\section*{Quadratic action behind the fluctuation factor}

The Fourier-mode formula for the fluctuation factor requires an action that is quadratic in the path. This page drops that premise by adding a quartic term to the potential, derives the first correction, and evaluates it for a model of the Einstein mode of Cu.

\subsection*{The harmonic result and its conventions}

A particle of mass $m$ moves in one dimension with angular frequency $\omega$. The fluctuation factor $F$ is the path integral over all paths that vanish at both ends, and $F_{\rm free}$ is the same integral at $\omega=0$. In real time, for $0<\omega T<\pi$,
\begin{equation}
\frac{F}{F_{\rm free}}=\prod_{n=1}^{\infty}\left(1-\frac{\omega^2T^2}{n^2\pi^2}\right)^{-1/2}=\sqrt{\frac{\omega T}{\sin\omega T}} .
\end{equation}
Thermal equilibrium at temperature $\Theta$ corresponds to $T=-i\mathcal T$ with $\mathcal T=\hbar/(k_B\Theta)$. With $x=\omega\mathcal T=\hbar\omega/(k_B\Theta)$ the formula becomes
\begin{equation}
\frac{F}{F_{\rm free}}=\prod_{n=1}^{\infty}\left(1+\frac{x^2}{n^2\pi^2}\right)^{-1/2}=\sqrt{\frac{x}{\sinh x}} .
\end{equation}
From here on, $F$ denotes this imaginary-time factor. It equals the density-matrix element $\langle 0|e^{-H/k_B\Theta}|0\rangle$ between position states at the origin, because the classical path between these ends is $q=0$ and has zero action.

\subsection*{Where the premise enters}

Expand the path as $q(\tau)=\sum_n a_n\sin(\nu_n\tau)$ with $\nu_n=n\pi/\mathcal T$. The sines and their derivatives are orthogonal on $[0,\mathcal T]$, so the Euclidean action is a sum of squares:
\begin{equation}
S_0=\int_0^{\mathcal T}\left(\frac m2\dot q^2+\frac{m\omega^2}2q^2\right)d\tau=\frac{m\mathcal T}{4}\sum_n(\nu_n^2+\omega^2)\,a_n^2 .
\end{equation}
The weight $e^{-S_0/\hbar}$ then factorises, and each coefficient has its own Gaussian integral, proportional to $(\nu_n^2+\omega^2)^{-1/2}$. The Jacobian from paths to coefficients does not depend on $\omega$ and cancels in the ratio to the free case. Each mode thus contributes $(1+\omega^2/\nu_n^2)^{-1/2}$, which is the factor in the product.

Now let the potential be
\begin{equation}
V(q)=\frac{m\omega^2}{2}q^2+\lambda q^4,\qquad \lambda>0 .
\end{equation}
For a path made of the first two modes, the added term integrates to
\begin{equation}
\lambda\int_0^{\mathcal T}q^4\,d\tau=\frac{3\lambda\mathcal T}{8}\left(a_1^4+4a_1^2a_2^2+a_2^4\right).
\end{equation}
The mixed term $a_1^2a_2^2$ couples the modes, so the weight is no longer a product of one-mode weights. This is the step at which the derivation needs a quadratic action.

A second property is lost at the same place. Write $q=q_{\rm cl}+\eta$ for a path with other end points. The quartic term then contributes $6\lambda q_{\rm cl}^2\eta^2$ to the part of the action quadratic in $\eta$, so the fluctuation factor depends on the end points through $q_{\rm cl}$. Until the section on the partition function, the ends stay at the origin, where $q_{\rm cl}=0$.

\subsection*{The first correction}

Let $F_\lambda$ be the factor with the quartic term, and let $\langle\cdot\rangle$ be the average with the harmonic weight $e^{-S_0/\hbar}$ over paths with both ends at zero. Then
\begin{equation}
\frac{F_\lambda}{F}=\left\langle e^{-Y}\right\rangle,\qquad Y=\frac{\lambda}{\hbar}\int_0^{\mathcal T}q^4\,d\tau ,
\end{equation}
and the first correction is $-\langle Y\rangle$.

\textbf{Step 1: the variance of the path.} Use the length $b=\sqrt{\hbar/(m\omega)}$ and the scaled time $s=\omega\tau$. The Gaussian weight of $a_n$ gives
\begin{equation}
\langle a_n^2\rangle=\frac{2\hbar}{m\mathcal T(\nu_n^2+\omega^2)}=b^2\,\frac{2x}{n^2\pi^2+x^2}.
\end{equation}
Different coefficients are uncorrelated, so $\langle q(s)q(s')\rangle=b^2D(s,s')$ with
\begin{equation}
D(s,s')=\sum_{n=1}^{\infty}\frac{2x}{n^2\pi^2+x^2}\,\sin\frac{n\pi s}{x}\,\sin\frac{n\pi s'}{x}.
\end{equation}
Applying $1-\partial_s^2$ turns each prefactor into $2/x$. The sum is then the completeness relation of the sines, so $(1-\partial_s^2)D=\delta(s-s')$. The solution that vanishes at $s=0$ and $s=x$ is
\begin{equation}
D(s,s')=\frac{\sinh s_<\,\sinh(x-s_>)}{\sinh x},
\end{equation}
where $s_<$ and $s_>$ are the smaller and the larger of $s$ and $s'$. Its slope drops by 1 at $s=s'$, as the delta function requires.

\textbf{Step 2: the fourth moment.} For a Gaussian variable of zero mean, $\langle q^4\rangle=3\langle q^2\rangle^2$. Define the dimensionless coupling
\begin{equation}
g=\frac{\lambda b^4}{\hbar\omega}.
\end{equation}
With $d\tau=ds/\omega$ this gives
\begin{equation}
\langle Y\rangle=3g\,J(x),\qquad J(x)=\int_0^x D(s,s)^2\,ds .
\end{equation}

\textbf{Step 3: the time integral.} Insert $\sinh s\,\sinh(x-s)=\frac12[\cosh x-\cosh(2s-x)]$ and square. The two integrals needed are
\begin{equation}
\int_0^x\cosh(2s-x)\,ds=\sinh x,\qquad
\int_0^x\cosh^2(2s-x)\,ds=\frac x2+\frac{\sinh x\cosh x}{2}.
\end{equation}
Collecting terms yields
\begin{equation}
J(x)=\frac{x\,(2\cosh^2x+1)-3\sinh x\cosh x}{8\sinh^2x}.
\end{equation}
The corrected fluctuation factor is therefore
\begin{equation}
\frac{F_\lambda}{F_{\rm free}}=\sqrt{\frac{x}{\sinh x}}\,\bigl[1-3g\,J(x)+O(g^2)\bigr].
\end{equation}
A positive quartic term lowers the factor, since it adds a non-negative amount to the action of every path.

\textbf{Limits.} For small $x$ the numerator of $J$ starts at $4x^5/15$, so $J\to x^3/30$. For large $x$, $J\to x/4-3/8$. The part linear in $x$ gives the correction $-3gx/4$. This matches a shift of the ground level by $\frac34g\hbar\omega$, which is the first-order value $\lambda\langle q^4\rangle$ in the oscillator ground state.

\subsection*{A bound on the remainder}

Write $\delta=3gJ(x)$. For $Y\ge0$ the exponential obeys $1-Y\le e^{-Y}\le1-Y+\frac12Y^2$, so the remainder after the first correction lies between zero and $\frac12\langle Y^2\rangle$. Wick's theorem gives, with $D=D(s,s)$, $D'=D(s',s')$ and $C=D(s,s')$,
\begin{equation}
\langle Y^2\rangle=g^2\int_0^x\!\!\int_0^x\left(9D^2D'^2+72DD'C^2+24C^4\right)ds\,ds' .
\end{equation}
The Cauchy--Schwarz inequality for covariances states $C^2\le DD'$. Each term is then bounded by its coefficient times $D^2D'^2$, and the coefficients add up to 105. Hence $\langle Y^2\rangle\le105\,g^2J^2$, and
\begin{equation}
1-\delta\;\le\;\frac{F_\lambda}{F}\;\le\;1-\delta+\frac{35}{6}\,\delta^2 .
\end{equation}
Relative to the first correction, the remainder is at most $35\delta/6$.

\subsection*{Size for the Einstein mode of Cu}

\textbf{Frequency.} The Einstein frequency is defined here by the mean square frequency of the Debye spectrum. The Debye density of modes is proportional to $\omega^2$ up to $\omega_D$, so the mean square is $\frac35\omega_D^2$ and
\begin{equation}
\Theta_E=\sqrt{\tfrac35}\;\Theta_D .
\end{equation}
The compiled Debye temperature of Cu, 343~K (listed by Wikipedia, temperature not stated), gives $\Theta_E=$ 266~K and $\hbar\omega=$ 22.9~meV. At $\Theta=\Theta_E$ the definition $\hbar\omega=k_B\Theta_E$ makes $x=1$.

\textbf{Potential.} The model displaces one atom of mass 63.546~amu along a cube axis while its neighbours stay fixed. Inversion symmetry of the fcc site removes the odd powers of $q$, so the quartic term is the first one beyond the harmonic potential. The model keeps this term and no higher one, and takes the curvature at $q=0$ from the Einstein frequency. The strength is set through a length $\ell$,
\begin{equation}
\lambda=\frac{m\omega^2}{2\ell^2},\qquad g=\frac{b^2}{2\ell^2},
\end{equation}
where $\ell$ is the displacement at which the quartic and the quadratic energies are equal. Its value is assumed to be 1~\AA. The corrections below are therefore results of the model, not measured properties of Cu.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity at $x=1$ & Value \\
\hline
Oscillator length $b$ & 0.0536~\AA \\
Coupling $g$ & 0.00144 \\
Harmonic ratio $F/F_{\rm free}$ & 0.9225 \\
Integral $J(1)$ & 0.0291 \\
First correction $-\delta$ & $-$0.0126\,\% \\
Bound on remainder relative to $\delta$ & 0.073\,\% \\
\hline
\end{tabular}
\end{center}

The model Hamiltonian can also be exponentiated as a matrix in the basis of the 20 lowest even oscillator states. This lowers $F$ by 0.01255\,\%, against 0.01256\,\% from the first correction. Since $\delta$ is proportional to $1/\ell^2$, halving $\ell$ makes the first correction four times as large.

\subsection*{Comparison with mode truncation}

A product cut off at $N$ modes lacks the factors with $n>N$. Using $\sum_{n>N}n^{-2}=1/N+O(N^{-2})$, the truncated factor $F_N$ satisfies
\begin{equation}
\frac{F_N}{F}=1+\frac{x^2}{2\pi^2N}+O(N^{-2}).
\end{equation}
In real time $x^2$ is replaced by $-\omega^2T^2$, and the truncated product is too small instead of too large. The leading truncation error equals $\delta$ in size at
\begin{equation}
N_\delta=\frac{x^2}{2\pi^2\delta},
\end{equation}
which is about 400 modes for the Cu model. Beyond this number, the leading truncation error is smaller than the first correction from the quartic term, and further modes do not remove the latter.

\subsection*{The partition function needs its own correction}

The number $\delta$ belongs to paths pinned at the origin. The partition function $Z$ sums over closed paths with any end point, and its harmonic variance is the same at all times: $\langle q^2\rangle_Z=\frac12b^2\coth(x/2)$. The same first-order step gives
\begin{equation}
\frac{\Delta Z}{Z}=-3g\,x\left(\frac12\coth\frac x2\right)^2 .
\end{equation}
For the Cu model at $x=1$ this is $-$0.505\,\%, larger than the pinned correction by a factor of 40.2. The factor does not depend on $\ell$, because $g$ cancels in the ratio.

At high temperature the two corrections respond to heating in opposite ways. At fixed $\omega$ and $\lambda$, small $x$ means high temperature. There the pinned correction tends to $-gx^3/10$ and shrinks as $\Theta^{-3}$, while the correction to $Z$ tends to $-3g/x$ and grows in size as $\Theta$. Pinned paths have less imaginary time in which to leave the origin, whereas the end points of the closed paths spread further out. A correction to $F$ at the origin must therefore not be carried over to $Z$: the integral over end points has to be done with the quartic term included.

Heating shrinks the pinned correction $\delta$ throughout the plotted range, whereas the correction to $Z$ first falls in size and then grows. Both sizes are plotted on logarithmic axes against $\Theta$ for the Cu model, with $\omega$ and $\lambda$ held fixed and $\ell=$ 1~\AA. The curves lie close together at the cold end and separate steadily towards high temperature.

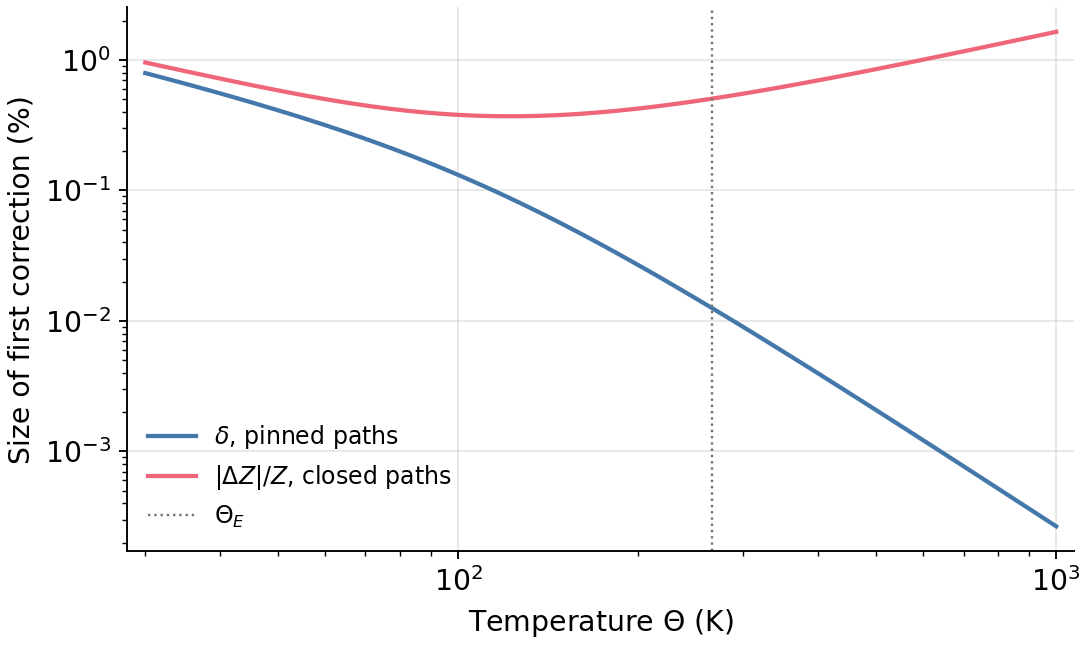

